# Cell-size invariant metric for solid-state band and dimer searches

A saddle search in a crystal moves the cell and the atoms together. A strain is a pure number and a displacement is a length, so the strain is multiplied by a length $J$ before the two are joined in one vector. This page derives how $J$ must grow with the cell. It then solves an inverse problem: curvatures recorded with an unscaled $J$ on a concerted path from graphite to diamond yield the enthalpy surface at the saddle, and from it the curvature that every cell gives in the invariant metric.

## Steps, forces and the metric

The cell holds $N$ atoms in a volume $\Omega$. Its lattice vectors are the columns of the matrix $\mathsf L$, and atom $i$ sits at $\mathsf L\mathbf s_i$, where $\mathbf s_i$ are its fractional coordinates. A small step consists of a symmetric strain $\varepsilon$ and atomic displacements $\delta\mathbf R_i$, defined by

$$\delta\mathsf L=\varepsilon\mathsf L,\qquad \delta\mathbf R_i=\mathsf L\,\delta\mathbf s_i .$$

The motion that the strain imposes on an atom at fixed fractional coordinates is thus counted in $\varepsilon$ and left out of $\delta\mathbf R_i$.

We search the enthalpy $H=E+P\Omega$ at a fixed hydrostatic pressure $P$. The force on atom $i$ is $\mathbf f_i$. The stress $\sigma=\Omega^{-1}\partial E/\partial\varepsilon$ is taken at fixed fractional coordinates and is positive in tension, so the applied stress is $\sigma_{\rm ext}=-P\,\mathbb 1$. With $\delta\Omega=\Omega\,{\rm tr}\,\varepsilon$, the first-order change is

$$\delta H=\Omega(\sigma-\sigma_{\rm ext}):\varepsilon-\sum_i\mathbf f_i\cdot\delta\mathbf R_i ,$$

where the colon sums the products of all nine components. Once the step is written with $J\varepsilon$ as its cell part, the requirement $\delta H=-\mathbf F\cdot\delta\mathbf X$ fixes the generalised force:

$$\delta\mathbf X=(J\varepsilon,\ \delta\mathbf R_i),\qquad \mathbf F=\left(-\frac{\Omega(\sigma-\sigma_{\rm ext})}{J},\ \mathbf f_i\right). \tag{1}$$

The length of a step is given by

$$|\delta\mathbf X|^2=J^2\,\varepsilon:\varepsilon+\sum_i|\delta\mathbf R_i|^2 . \tag{2}$$

We hold $J$ constant during a run. The condition $\mathbf F=0$ does not contain $J$, so minima, saddles and their enthalpies are independent of it. Lengths, angles and curvatures are measured with (2) and do depend on it.

## Replication fixes the exponent

Build a supercell from $n$ copies of the cell. A path is *concerted* if all copies do the same thing at every point of it. We take the energy per atom of a given crystal structure to be the same in every cell that describes it. On a concerted path $N$, $\Omega$ and $H$ are then multiplied by $n$, while $\varepsilon$, $\sigma$ and the force and displacement of each atom are unchanged.

Let $J_n$ be the weight used in the supercell, and let $\Omega$ still denote the volume of the original cell. A steepest-descent step $\delta\mathbf X=\eta\mathbf F$ with a small positive $\eta$ reads

$$\varepsilon=-\eta\,\frac{n\Omega}{J_n^2}(\sigma-\sigma_{\rm ext}),\qquad \delta\mathbf R_i=\eta\,\mathbf f_i .$$

The reaction path is the steepest-descent line from the saddle to the two minima. Where both parts of the force are nonzero, the supercell moves in the same direction as the original cell if and only if the ratio of strain to displacement is the same. This requires $n/J_n^2=1/J_1^2$, or $J_n=\sqrt n\,J_1$. Hence

$$J=j\sqrt N ,$$

where $j$ is a length that replication leaves unchanged. Invariance fixes the power of $N$ and leaves $j$ free. Our convention is the cube root of the volume per atom of the initial structure, which gives

$$J=\left(\frac{\Omega}{N}\right)^{1/3}\sqrt N=\Omega^{1/3}N^{1/6}. \tag{3}$$

With this choice a strain of norm $|\varepsilon|$ counts as much as moving every atom by $j|\varepsilon|$.

## What the band and the dimer inherit

Let $U$ be the linear map that multiplies the cell part of a vector by $\sqrt n$ and repeats its atomic part $n$ times. With (3), the definitions (1) give $\delta\mathbf X_n=U\delta\mathbf X$ and $\mathbf F_n=U\mathbf F$. For any two vectors $U\mathbf a\cdot U\mathbf b=n\,\mathbf a\cdot\mathbf b$. Lengths therefore grow by $\sqrt n$, angles are preserved, and a unit vector $\boldsymbol\tau$ becomes $U\boldsymbol\tau/\sqrt n$.

**Band.** Treat the differences between neighbouring images as small steps, of lengths $\ell_+$ ahead and $\ell_-$ behind. With the unit tangent $\boldsymbol\tau$ and the spring constant $k_s$, the nudged elastic band moves an image along

$$\mathbf F_{\rm band}=\mathbf F-(\mathbf F\cdot\boldsymbol\tau)\boldsymbol\tau+k_s(\ell_+-\ell_-)\boldsymbol\tau .$$

In the supercell $\mathbf F\cdot\boldsymbol\tau$ and $\ell_\pm$ each gain a factor $\sqrt n$, which cancels the $1/\sqrt n$ in the tangent. The band force becomes $U\mathbf F_{\rm band}$ with the same $k_s$, so a replicated band relaxes through copies of the same structures.

**Dimer.** Two images at $\pm\xi\boldsymbol\tau$ from a midpoint feel forces $\mathbf F_\pm$. The curvature along the dimer is

$$\lambda=-\frac{(\mathbf F_+-\mathbf F_-)\cdot\boldsymbol\tau}{2\xi}.$$

The dimer turns towards the part of $(\mathbf F_+-\mathbf F_-)/2\xi$ perpendicular to $\boldsymbol\tau$, and its midpoint moves along $\mathbf F-2(\mathbf F\cdot\boldsymbol\tau)\boldsymbol\tau$. If $\xi$ is scaled by $\sqrt n$, the two images are copies of the original ones. The turning vector then transforms like $\boldsymbol\tau$, the translation force like $\mathbf F$, and $\lambda$ is unchanged. For $\xi\to0$ at a saddle, $(\mathbf F_+-\mathbf F_-)/2\xi$ is minus the Hessian in the metric (2) applied to $\boldsymbol\tau$. The turning vector then vanishes when $\boldsymbol\tau$ is an eigenvector of this Hessian, and $\lambda$ is the corresponding eigenvalue.

Adding up the steps of a concerted path gives its length $\ell$, and the extensivity of $H$ gives its barrier $H_b$:

$$\ell\propto\sqrt N,\qquad H_b=N h_b , \tag{4}$$

where $h_b$ is the barrier per atom. The first relation rests on $J\propto\sqrt N$, while the second holds for any $J$. Since $|\mathbf F|$ also grows as $\sqrt N$, a convergence threshold placed on $|\mathbf F|/\sqrt N$ stops the search at the same structure in every cell.

## A two-coordinate model of graphite to diamond

The model consists of honeycomb layers in ABC stacking, with two atoms in the primitive cell, at $P=0$. One atom of each pair has a neighbour directly above it and the other has one directly below. We take the compiled graphite lattice constants $a$ = 2.461 Å (300 K, listed by Wikipedia) and $c$ = 6.7076 Å (AB stacking, 297 K, Lebedeva 2016). We assume that the ABC stack starts at the same layer spacing, $d_0=c/2$ = 3.35 Å, and that $a$ stays clamped along the path. The initial volume per atom is $\sqrt3\,a^2d_0/4$ = 8.80 Å³, so that $j$ = 2.06 Å.

Every search is confined to two coordinates that are shared by all copies of the primitive cell:

- the logarithmic strain $e=\ln(d/d_0)$ of the layer spacing $d$, for which $\varepsilon_{zz}=\delta e$;
- the buckling $\zeta$, which puts each atom at a height $\pm\zeta d$ from the middle of its layer, towards its neighbour in the adjacent layer.

The metric (2) becomes $|\delta\mathbf X|^2=J^2\delta e^2+Nd^2\delta\zeta^2$.

Graphite is the point $e=\zeta=0$. The bond between layers has length $d(1-2\zeta)$, and a bond within a layer has length $(a^2/3+4\zeta^2d^2)^{1/2}$. In diamond the two are equal and meet at the tetrahedral angle, whose cosine is $-1/3$. The height $2\zeta d$ of a layer is then one third of a bond, which gives $\zeta=1/8$ and $d=a\sqrt{2/3}$ = 2.01 Å. The final strain is $e_1$ = −0.512.

Define $x=N/J^2$. The straight starting band $e=te_1$, $\zeta=t/8$, with $0\le t\le1$, has the length

$$\frac{\ell}{\sqrt N}=\int_0^1\left(\frac{e_1^2}{x}+\frac{d_0^2}{64}\exp(2te_1)\right)^{1/2}dt . \tag{5}$$

Near the saddle $(e_s,\zeta_s)$, where the spacing is $d_s$, put $\tilde e=e-e_s$ and $u=d_s(\zeta-\zeta_s)$. To second order the enthalpy per atom, measured from graphite, is

$$h=h_b+\tfrac12\left(A\tilde e^2+2B\tilde eu+Cu^2\right).$$

The unknowns of the inverse problem are $h_b$, $A$, $B$ and $C$. A saddle requires $D=AC-B^2<0$.

The coordinates $(J\tilde e,\sqrt N u)$ are orthonormal at the saddle. In them the Hessian of $H=Nh$ is

$$\mathsf M=\begin{pmatrix}xA&\sqrt x\,B\\ \sqrt x\,B&C\end{pmatrix}.$$

Its determinant $xD$ is negative, so it has one negative eigenvalue $\lambda$ and one positive eigenvalue $\lambda_+$, separated by a gap $g$:

$$\lambda=\tfrac12(xA+C-g),\qquad g=\sqrt{(xA-C)^2+4xB^2}. \tag{6}$$

The second row of the eigenvalue equation gives the direction in which the path leaves the saddle:

$$\mu=\frac{u}{\tilde e}=-\frac{B}{C-\lambda}. \tag{7}$$

The cell size enters (5), (6) and (7) through $x$ alone. With (3), $x$ has the value $x_*=1/j^2$ = 0.235 Å⁻² in every cell. With a fixed $J$, it grows in proportion to $N$.

## The data

The following values were made for this exercise and rounded to three figures. They stand for four dimer runs that converged on the same saddle, in the limit of small $\xi$, with $J$ left at 5 Å in every cell.

| Run | $N$ | $x$ (Å⁻²) | $H_b$ (eV) | $\lambda$ (eV/Å²) |
|---|---|---|---|---|
| 1 | 2 | 0.0800 | 0.660 | −1.41 |
| 2 | 16 | 0.640 | 5.28 | −7.04 |
| 3 | 54 | 2.16 | 17.8 | −13.5 |
| 4 | 128 | 5.12 | 42.2 | −18.8 |

Each barrier and each curvature is assigned an independent relative standard uncertainty $r$ = 0.5 %. We treat $N$, $J$ and $j$ as free of error. In all four runs the dimer points along a direction in which the buckling grows as the spacing shrinks, so $\mu<0$.

The problem is to find the four parameters with their uncertainties and to predict $\lambda$ and $\mu$ in the metric (3). We infer the Hessian from runs 1, 2 and 4 and keep the curvature of run 3 as a check.

## Inversion

### Barrier

First test the scaling (4) by fitting $H_b\propto N^q$. To first order each $\ln H_b$ has the uncertainty $r$. Let $y_k$ be $\ln N_k$ minus its mean over the four runs. The least-squares slope is linear in the data, so its variance follows by adding squares:

$$q=\frac{\sum_ky_k\ln H_{b,k}}{\sum_ky_k^2},\qquad s_q=\frac{r}{\sqrt{\sum_ky_k^2}} .$$

The result, $q$ = 0.9997 ± 0.0016, agrees with 1 within its uncertainty. With $q=1$, the mean of the four ratios $H_b/N$ has the relative uncertainty $r/2$, and $h_b$ = 0.3298 ± 0.0008 eV. The barriers pass this test although $J$ was not scaled, because the saddle does not depend on $J$. The curvatures of the same runs differ by a factor of up to 13.3.

### Hessian

The characteristic equation of $\mathsf M$ is $\lambda^2-(xA+C)\lambda+xD=0$. Dividing it by $\lambda$ gives

$$xA+C-\frac{x}{\lambda}D=\lambda . \tag{8}$$

This is linear in $\mathbf p=(A,C,D)$. Each run supplies a row $\boldsymbol\gamma_k=(x_k,\,1,\,-x_k/\lambda_k)$ of a square matrix $\mathsf G$, and $\mathbf p=\mathsf G^{-1}\boldsymbol\lambda$, where $\boldsymbol\lambda$ lists the three curvatures.

To see when $\mathsf G$ can be inverted, use $\lambda\lambda_+=xD$ to write its third column as $-\lambda_+/D$. The matrix is singular if the three points $(x_k,\lambda_{+,k})$ lie on a straight line. Differentiating $\lambda_+=(xA+C+g)/2$ twice gives

$$\frac{d^2\lambda_+}{dx^2}=\frac{2B^2D}{g^3},$$

which is negative at a saddle with $B\ne0$. The curve is strictly concave, so any three distinct values of $x$ determine $\mathbf p$. Runs made with (3) share one value of $x$ and would supply the same row three times. The information in these data comes from the change of metric between the runs.

The curvatures fix $B^2=AC-D$ and leave the sign of $B$ open. For $B\neq0$ the diagonal element $C$ exceeds the lowest eigenvalue, so (7) and $\mu<0$ select the positive root, $B=\sqrt{AC-D}$.

## How the errors carry through

We work to first order in the errors. Varying (8) at fixed $x$ gives

$$\boldsymbol\gamma\cdot\delta\mathbf p=\left(1-\frac{xD}{\lambda^2}\right)\delta\lambda=(\lambda-\lambda_+)\frac{\delta\lambda}{\lambda}=-g\,\frac{\delta\lambda}{\lambda}. \tag{9}$$

A relative error in a curvature thus enters multiplied by the gap of that run. Collect the relative errors $\rho_k=\delta\lambda_k/\lambda_k$ in a vector $\boldsymbol\rho$. Then

$$\delta\mathbf p=\mathsf K\boldsymbol\rho,\qquad \mathsf K=-\mathsf G^{-1}\,{\rm diag}(g_1,g_2,g_4).$$

The $\rho_k$ are independent and have variance $r^2$, so the covariance matrix of $\mathbf p$ is $r^2\mathsf K\mathsf K^{\mathsf T}$. Any derived quantity with an error $\mathbf b\cdot\boldsymbol\rho$ has the standard uncertainty $r|\mathbf b|$. For the coupling, the coefficients follow from

$$\delta B=\frac{C\,\delta A+A\,\delta C-\delta D}{2B}.$$

| Parameter | Value | Standard uncertainty | Unit |
|---|---|---|---|
| $A$ | 12.0 | 1.0 | eV |
| $B$ | 24.1 | 1.2 | eV/Å |
| $C$ | 18.2 | 1.3 | eV/Å² |
| $D$ | -362 | 23 | eV²/Å² |

The inferred $D$ is negative, as a saddle requires, while $A$ and $C$ are both positive. At this saddle the model is stable against strain alone and against buckling alone, and the instability comes from their coupling.

The relative uncertainties of $A$, $C$ and $D$ are each more than ten times $r$. Their errors are correlated, with coefficients of 0.986 between $A$ and $C$ and -0.997 between $C$ and $D$.

To predict the curvature at another $x$, evaluate (6) there and read (9) in the opposite direction:

$$\frac{\delta\lambda}{\lambda}=\mathbf w\cdot\boldsymbol\rho,\qquad \mathbf w=-\frac{\boldsymbol\gamma\,\mathsf K}{g}. \tag{10}$$

Here $\boldsymbol\gamma$ and $g$ belong to the new $x$. The three weights sum to 1, because multiplying all curvatures by a common factor multiplies $A$, $B$, $C$ and the prediction by that factor.

For run 3 this gives $\lambda$ = -13.55 ± 0.06 eV/Å². The recorded value is −13.5 eV/Å², with an uncertainty of 0.07 eV/Å². It was not used in the inversion, so the two variances add, and the difference amounts to 0.54 combined standard uncertainties.

## The saddle in the invariant metric

At $x=x_*$, equation (6) gives the curvature for every cell:

$\lambda_*$ = -3.473 ± 0.013 eV/Å².

The weights (10) of runs 1, 2 and 4 are 0.473, 0.591 and -0.064. The relative uncertainty of the prediction is 0.38 %, smaller than that of a single datum, because the correlated errors of the parameters largely cancel in $\boldsymbol\gamma\cdot\delta\mathbf p$. Treating the tabulated uncertainties of $A$, $C$ and $D$ as independent would give 7.1 % instead. The covariance matrix therefore has to be passed on together with the parameters.

How much does the curvature at one and the same saddle depend on the metric? The plot shows (6) against $x=N/J^2$ for the inferred $A$, $B$ and $C$: with $J$ fixed at 5 Å, the runs move down the curve from −1.41 to −18.8 eV/Å² as the cell grows, and run 3, which was left out of the inversion, falls on it within its uncertainty. With (3), every cell sits at the single point $(x_*,\lambda_*)$ where the marked lines cross, between runs 1 and 2.

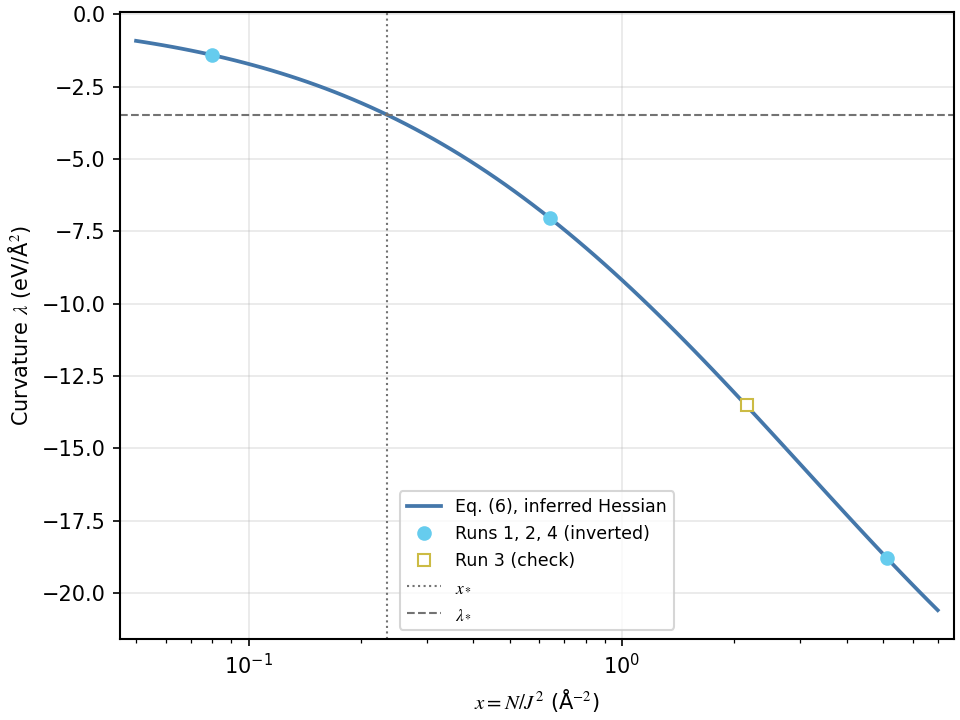

Varying (7) gives the error of the direction,

$$\frac{\delta\mu}{\mu}=\frac{\delta B}{B}-\frac{\delta C-\delta\lambda}{C-\lambda},$$

and inserting the three errors, each linear in $\boldsymbol\rho$, yields $\mu_*$ = -1.114 ± 0.012 Å.

The next table compares the two choices of $J$ for the inferred model. The lengths are those of the starting band (5).

| $N$ | $\mu$, fixed $J$ (Å) | $\ell/\sqrt N$, fixed $J$ (Å) | $J$ from (3) (Å) | $\ell$ with (3) (Å) |
|---|---|---|---|---|
| 2 | −1.23 | 1.84 | 2.92 | 1.57 |
| 16 | −0.956 | 0.721 | 8.26 | 4.43 |
| 54 | −0.760 | 0.480 | 15.2 | 8.14 |
| 128 | −0.652 | 0.400 | 23.4 | 12.5 |

With fixed $J$, the buckling per unit strain along the path at the saddle changes by a factor of 1.89 between the smallest and the largest cell. These cells reach the same saddle through different structures. With (3), all four share the direction $\mu_*$, the curvature $\lambda_*$ and the value $\ell/\sqrt N$ = 1.11 Å.

## Values behind the data

The data were generated from (4) and (6) with the assumed model parameters $h_b$ = 0.33 eV, $A$ = 12 eV, $B$ = 24 eV/Å and $C$ = 18 eV/Å², so the inferred barrier, curvature and direction are properties of this model. Rounding changed each datum by less than the relative amount $r$, and each of the four inferred parameters lies within one standard uncertainty of the value that generated it.